# Kelvin relations and the Thomson heat

## Statement

Consider a homogeneous, isotropic conductor in zero magnetic field, with a static charge distribution, so that $\nabla\cdot\mathbf J=0$. The following conventions hold.

- $\mathbf J$ is the charge current density, $e>0$ is the elementary charge, and the carriers are electrons of charge $-e$.
- $\tilde\mu=\mu-e\varphi$ is the electrochemical potential per electron, with chemical potential $\mu$ and electrostatic potential $\varphi$. The electrochemical field is $\boldsymbol{\mathcal E}=\nabla\tilde\mu/e$. A voltmeter reads differences of $V=-\tilde\mu/e$, so $\boldsymbol{\mathcal E}=-\nabla V$.
- $\mathbf J_E$ is the total energy flux, including the potential energy of the electrons. The heat flux is $\mathbf J_Q=\mathbf J_E+(\tilde\mu/e)\,\mathbf J$.
- $h=-\nabla\cdot\mathbf J_E$ is the local heat release: the energy per volume and time that stays in an element or passes to a bath at the local temperature.

The linear transport laws define the resistivity $\rho$, the thermopower $S$, the Peltier coefficient $\Pi$ and the thermal conductivity $\kappa$ at zero current:

$$\boldsymbol{\mathcal E}=\rho\,\mathbf J+S\,\nabla T,\qquad \mathbf J_Q=\Pi\,\mathbf J-\kappa\,\nabla T. \tag{1}$$

The Thomson coefficient $\tau$ is defined by the part of $h$ that is linear in the current, $h_{\rm T}=-\tau\,\mathbf J\cdot\nabla T$. A positive $\tau$ thus means that heat is absorbed where the current runs towards higher temperature.

**Result.** The coefficients obey the Kelvin relations

$$\Pi=T\,S,\qquad \tau=T\,\frac{dS}{dT}, \tag{2}$$

and the local heat release is

$$h=\rho J^2+\nabla\cdot(\kappa\nabla T)-T\,\mathbf J\cdot\nabla S. \tag{3}$$

Between two temperatures in the same phase, integration of the second Kelvin relation gives

$$S(T)=S(T_0)+\int_{T_0}^{T}\frac{\tau(T')}{T'}\,dT'. \tag{4}$$

If the conductor stays normal down to $T\to0$ and $S\to0$ there, $T_0$ may be set to zero and the first term drops out. For a conductor that becomes superconducting at $T_c$, the term $S(T_0)$ with $T_0>T_c$ has to be kept.

## Absolute thermopower scale of a model lead line

### Starting value

The superconducting phase is taken to have $S=0$ and $\Pi=0$. Join the line at a hot end of temperature $T$ to a second leg that is superconducting over the whole temperature range of the couple. Both cold ends are at the same fixed temperature. At zero current, (1) gives $\nabla V=-S\nabla T$ in the line and $\nabla V=0$ in the second leg. The voltage of the line's cold end against the other cold end is therefore

$$V_{\rm couple}=\int_{T_{\rm cold}}^{T}S(T')\,dT',\qquad \frac{dV_{\rm couple}}{dT}=S(T).$$

This slope fixes $S(T_0)$ at one temperature $T_0$ above the transition of the line. Above $T_0$ the Thomson coefficient carries the scale on through (4).

### Thomson coefficient from current reversal

Let the temperature profile be held the same for $\mathbf J$ and $-\mathbf J$. The first two terms of (3) are even in $\mathbf J$, and the third is odd. Hence

$$h(\mathbf J)-h(-\mathbf J)=-2\,\tau\,\mathbf J\cdot\nabla T. \tag{5}$$

The difference yields $\tau$ without knowledge of $\rho$ or $\kappa$.

### Model and numbers

The model line has an assumed transition temperature $T_c$ of 7.2 K and an assumed starting value $S(T_0)$ of −0.43 µV/K at an assumed $T_0$ of 10 K. Its Thomson coefficient above $T_c$ has the assumed form

$$\tau(T)=-aT-b\,\frac{y(1-y^2)}{(1+y^2)^2},\qquad y=\frac{T}{\theta}, \tag{6}$$

with assumed parameters $a$ = 3.0 nV/K², $b$ = 1.0 µV/K and $\theta$ = 20 K. The numbers below belong to this model.

Since $\dfrac{d}{dy}\dfrac{y}{1+y^2}=\dfrac{1-y^2}{(1+y^2)^2}$, insertion of (6) into (4) gives, with $y_0=T_0/\theta$,

$$S(T)=S(T_0)-a(T-T_0)-b\left[\frac{y}{1+y^2}-\frac{y_0}{1+y_0^2}\right]. \tag{7}$$

| $T$ (K) | $\tau$ (µV/K) | $S$ (µV/K) |
|---|---|---|
| 10 | −0.270 | −0.430 |
| 40 | 0.120 | −0.520 |
| 100 | −0.122 | −0.492 |
| 300 | −0.834 | −0.966 |

At 40 K the Thomson coefficient is positive while the thermopower is negative: the sign of $\tau$ gives the slope of $S$, not its sign.

In which temperature range does the thermopower of the model line rise, although it is negative? The plot shows $\tau(T)$ from (6) and $S(T)$ from (7) between 10 K and 300 K, with $a$ = 3.0 nV/K², $b$ = 1.0 µV/K, $\theta$ = 20 K and $S(T_0)$ = −0.43 µV/K held fixed. Only between the two zeros of $\tau$, at 23.0 K and 73.1 K, is $\tau$ positive, and there $S$ rises from a local minimum to a local maximum while it stays below zero.

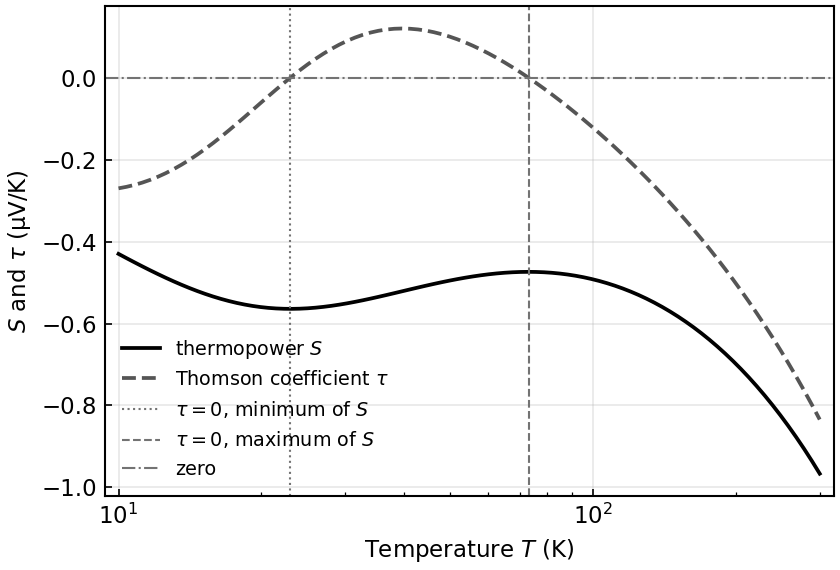

For a current density of 1.0 × 10⁹ A/m² along a gradient of 1.0 × 10⁴ K/m at 300 K, (5) gives a difference of 1.67 × 10⁷ W/m³ between the two current directions.

### The step at the transition

Equation (7), continued down to the transition from above, gives $S(T_c^+)$ = −0.340 µV/K. Below $T_c$ the thermopower is zero, so $S$ has a step. An integral of $\tau/T$ from zero that takes $\tau=0$ below $T_c$ and the regular form (6) above it leaves out this step. Its result is then wrong by $-S(T_c^+)$, the same amount at every temperature above $T_c$.

The step has its own heat. Let the current pass from the superconducting into the normal phase through a plane at $T_c$, with $\tilde\mu$ continuous. The current-linear heat flux is zero on the first side and $T_cS(T_c^+)J$ on the second. The plane therefore releases

$$q_c=-T_c\,S(T_c^+)\,J \tag{8}$$

per area and time, apart from the part set by heat conduction. Per unit of charge this is 2.45 µJ/C in the model.

The heats (8) and $h_{\rm T}$ can be added up along a line whose cold end is superconducting and whose hot end is at $T$. Per unit of charge running from cold to hot, the sum is

$$-T_cS(T_c^+)-\int_{T_c}^{T}\tau\,dT'=-T\,S(T)+\int_{T_c}^{T}S\,dT', \tag{9}$$

where $\tau=T'\,dS/dT'$ was integrated by parts. On the right stand the heat carried out at the hot end, with a minus sign, and the work of the thermoelectric field. The balance closes because the step is included. For a hot end at 300 K both sides equal 102 µJ/C.

If (6) is continued below $T_c$ as the coefficient of a normal phase, the integral of $\tau/T$ from zero to $T_c$ equals $S(T_c^+)$ in this model. The chosen starting value thus belongs to a normal branch that begins at $S(0)=0$.

### How errors travel along the scale

An error in $S(T_0)$ shifts the whole scale by the same amount. A constant error $\delta\tau$ shifts it, by (4), by

$$\delta S(T)=\delta\tau\,\ln\frac{T}{T_0}.$$

An assumed $\delta\tau$ of 0.010 µV/K produces an error of 0.0340 µV/K at 300 K.

The thermopower of any other conductor X follows from a couple of X with the line. With $V_{\rm X}$ the voltage of X's cold end against the line's cold end, the argument used for the starting value gives $S_{\rm X}(T)=S(T)+dV_{\rm X}/dT$.

## First derivation: entropy production and Onsager symmetry

**Heat release.** From the definition of the heat flux, $\mathbf J_E=\mathbf J_Q-(\tilde\mu/e)\mathbf J$. With $\nabla\cdot\mathbf J=0$ and $\nabla\tilde\mu/e=\boldsymbol{\mathcal E}$,

$$h=-\nabla\cdot\mathbf J_E=\mathbf J\cdot\boldsymbol{\mathcal E}-\nabla\cdot\mathbf J_Q. \tag{10}$$

**Entropy production.** In local equilibrium with a fixed carrier density and a static potential, the energy $h$ raises the entropy of the element, or of the bath at the same temperature, at the rate $h/T$. Entropy flows out with the flux $\mathbf J_Q/T$. The entropy produced per volume and time is the sum of the rise and the outflow:

$$\sigma_s=\frac hT+\nabla\cdot\frac{\mathbf J_Q}{T}
=\mathbf J\cdot\frac{\boldsymbol{\mathcal E}}{T}+\mathbf J_Q\cdot\nabla\frac1T. \tag{11}$$

The two terms with $\nabla\cdot\mathbf J_Q$ have cancelled. Equation (11) identifies the forces that belong to the fluxes: $\boldsymbol{\mathcal E}/T$ to $\mathbf J$, and $\nabla(1/T)=-\nabla T/T^2$ to $\mathbf J_Q$.

**Linear laws.** For an isotropic conductor,

$$\mathbf J=L_{11}\frac{\boldsymbol{\mathcal E}}{T}-L_{12}\frac{\nabla T}{T^2},\qquad
\mathbf J_Q=L_{21}\frac{\boldsymbol{\mathcal E}}{T}-L_{22}\frac{\nabla T}{T^2}. \tag{12}$$

Solving the first law for the field gives

$$\boldsymbol{\mathcal E}=\frac{T}{L_{11}}\,\mathbf J+\frac{L_{12}}{T L_{11}}\,\nabla T.$$

Inserting this into the second law gives

$$\mathbf J_Q=\frac{L_{21}}{L_{11}}\,\mathbf J-\frac{1}{T^2}\left(L_{22}-\frac{L_{12}L_{21}}{L_{11}}\right)\nabla T.$$

Comparison with (1) yields

$$\rho=\frac{T}{L_{11}},\quad S=\frac{L_{12}}{TL_{11}},\quad \Pi=\frac{L_{21}}{L_{11}},\quad
\kappa=\frac{1}{T^2}\left(L_{22}-\frac{L_{12}L_{21}}{L_{11}}\right). \tag{13}$$

**First Kelvin relation.** Both fluxes change sign under time reversal. For such a pair, Onsager's theorem states $L_{12}=L_{21}$ when the microscopic dynamics is reversible and there is neither a magnetic field nor magnetic order. From (13), $\Pi=TS$.

As a check on the signs, insert (1) into (11). The terms with $\mathbf J\cdot\nabla T$ add up to $(S/T-\Pi/T^2)\,\mathbf J\cdot\nabla T=0$, which leaves

$$\sigma_s=\frac{\rho J^2}{T}+\frac{\kappa\,|\nabla T|^2}{T^2}.$$

The thermoelectric terms produce no entropy, and the second law requires $\rho\ge0$ and $\kappa\ge0$.

**Second Kelvin relation.** Insert (1) into (10) and use $\nabla\cdot\mathbf J=0$:

$$h=\rho J^2+\nabla\cdot(\kappa\nabla T)+S\,\mathbf J\cdot\nabla T-\mathbf J\cdot\nabla\Pi. \tag{14}$$

In a homogeneous conductor $\Pi$ depends on position through $T$, so the current-linear part is $-(d\Pi/dT-S)\,\mathbf J\cdot\nabla T$. Energy conservation by itself therefore gives

$$\tau=\frac{d\Pi}{dT}-S. \tag{15}$$

With $\Pi=TS$ the derivative is $d\Pi/dT=S+T\,dS/dT$, and (15) becomes $\tau=T\,dS/dT$. In (14) the same substitution turns the last two terms into $-T\,\mathbf J\cdot\nabla S$, which is (3). Division of $\tau=T\,dS/dT$ by $T$ and integration give (4). ∎

## Second derivation: kinetic equation of the electrons

This route uses neither entropy production nor Onsager's theorem. It computes the currents and the heat from the electron distribution.

**Solution of the kinetic equation.** Let $E$ be the band energy, $\mathbf v$ the velocity, and

$$f_0=\frac{1}{\exp[(E-\mu)/k_BT]+1}$$

the local equilibrium distribution, with $\mu$ and $T$ depending on position. Scattering relaxes the deviation $f_1$ with an energy-dependent time $t_r(E)$. The force on an electron is $e\nabla\varphi$. To first order in the gradients, the stationary Boltzmann equation is

$$\mathbf v\cdot\nabla f_0+e\nabla\varphi\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=-\frac{f_1}{t_r}.$$

At fixed wave vector,

$$\nabla f_0=-\frac{\partial f_0}{\partial E}\left(\nabla\mu+\frac{E-\mu}{T}\nabla T\right).$$

Because $\nabla\mu-e\nabla\varphi=e\boldsymbol{\mathcal E}$, the deviation is

$$f_1=-t_r\left(-\frac{\partial f_0}{\partial E}\right)\mathbf v\cdot\left[e\boldsymbol{\mathcal E}+\frac{E-\mu}{T}\nabla T\right]. \tag{16}$$

**Current at each energy.** Let $g(E)$ be the density of states for both spins and $\langle v^2\rangle$ the mean square velocity at energy $E$. Define $\Sigma(E)=\tfrac13e^2g\langle v^2\rangle t_r$. Multiplying (16) by $-e\mathbf v$ and summing over the states at energy $E$ gives the charge current density per energy interval:

$$\mathbf j(E)=\Sigma(E)\left(-\frac{\partial f_0}{\partial E}\right)\left[\boldsymbol{\mathcal E}+\frac{E-\mu}{eT}\nabla T\right]. \tag{17}$$

With the moments

$$K_n=\int\Sigma(E)\,(E-\mu)^n\left(-\frac{\partial f_0}{\partial E}\right)dE,$$

the total current and its first energy moment are

$$\mathbf J=K_0\boldsymbol{\mathcal E}+\frac{K_1}{eT}\nabla T,\qquad
\int(E-\mu)\,\mathbf j\,dE=K_1\boldsymbol{\mathcal E}+\frac{K_2}{eT}\nabla T. \tag{18}$$

**First Kelvin relation.** At zero current, (18) gives $\boldsymbol{\mathcal E}=-K_1\nabla T/(eTK_0)$, so

$$S=-\frac{1}{eT}\frac{K_1}{K_0}.$$

An electron carries the charge $-e$ and, relative to $\mu$, the energy $E-\mu$. Hence $\mathbf J_Q=-(1/e)\int(E-\mu)\,\mathbf j\,dE$. At $\nabla T=0$ this is $-(K_1/eK_0)\,\mathbf J$, so

$$\Pi=-\frac1e\frac{K_1}{K_0}=TS.$$

The same moment $K_1$ enters both effects: it weights the thermal force in the first and the transported energy in the second.

**Heat release.** The total energy of an electron is $E-e\varphi$, so the energy flux is $\mathbf J_E=-(1/e)\int(E-e\varphi)\,\mathbf j\,dE$. Split $E$ into $\mu+(E-\mu)$ and use $\nabla\cdot\mathbf J=0$:

$$h=-\nabla\cdot\mathbf J_E=\mathbf J\cdot\boldsymbol{\mathcal E}+\frac1e\nabla\cdot\int(E-\mu)\,\mathbf j\,dE. \tag{19}$$

Let $w=K_1/K_0$, the mean of $E-\mu$ over the current at uniform temperature. Solving (18) for the field gives

$$\boldsymbol{\mathcal E}=\frac{\mathbf J}{K_0}-\frac{w}{eT}\nabla T,\qquad
\int(E-\mu)\,\mathbf j\,dE=w\,\mathbf J+e\kappa\nabla T,\qquad
\kappa=\frac{1}{e^2T}\left(K_2-\frac{K_1^2}{K_0}\right).$$

Both expressions go into (19):

$$h=\frac{J^2}{K_0}+\nabla\cdot(\kappa\nabla T)+\frac1e\,\mathbf J\cdot\left(\nabla w-\frac wT\nabla T\right). \tag{20}$$

The bracket equals $T\,\nabla(w/T)$, and $w/T=-eS$. The last term is therefore $-T\,\mathbf J\cdot\nabla S$. With $\rho=1/K_0$ this is (3), and in a homogeneous conductor its current-linear part gives $\tau=T\,dS/dT$.

The bracket also shows where the Thomson heat comes from. Electrons that enter a region of different temperature carry a different mean energy $w$, which gives the first term. The thermoelectric field does work on them, which gives the second. The heat is the difference of the two.

**Limit of low temperature.** Let $\Sigma$ be smooth near $\mu$ with $\Sigma(\mu)>0$. Put $x=(E-\mu)/k_BT$ and expand $\Sigma$ about $\mu$. Since

$$\int_{-\infty}^{\infty}\frac{x^2}{4\cosh^2(x/2)}\,dx=\frac{\pi^2}{3},$$

the leading terms are $K_0\to\Sigma(\mu)$ and $K_1\to\tfrac{\pi^2}{3}(k_BT)^2\,\Sigma'(\mu)$. Thus

$$S\to-\frac{\pi^2k_B^2T}{3e}\,\frac{\Sigma'(\mu)}{\Sigma(\mu)}\to0\qquad(T\to0). \tag{21}$$

For a conductor of this kind that stays normal, (4) may start at $T_0=0$. The integrand $\tau/T=dS/dT$ stays finite there. ∎

## What each route assumes

**Both routes** assume a homogeneous, isotropic conductor, zero magnetic field, a static charge distribution, local values of $T$ and $\mu$, and fluxes linear in the gradients.

**The first route** adds local equilibrium in the thermodynamic sense and Onsager's theorem with its conditions: reversible microscopic dynamics and no magnetic order. It needs no band structure and no scattering law. Heat carried by the lattice, and momentum exchanged between lattice and electrons, are contained in the coefficients $L_{ik}$.

**The second route** replaces Onsager's theorem by a mechanism: independent electrons in a band, elastic scattering described by $t_r(E)$, and a lattice in equilibrium at the local temperature that takes up the released heat. A lattice heat flux $-\kappa_L\nabla T$ then adds $\kappa_L$ to $\kappa$ and leaves $S$, $\Pi$ and $\tau$ unchanged. In return the route gives the coefficients as integrals over $\Sigma(E)$, and it yields the limit (21).

**The thermopower scale** of the model line rests on (4), on $S=\Pi=0$ in the superconducting phase, and on the assumed values of $S(T_0)$ and $\tau(T)$. The heat of the step also uses the continuity of $\tilde\mu$ at the phase boundary.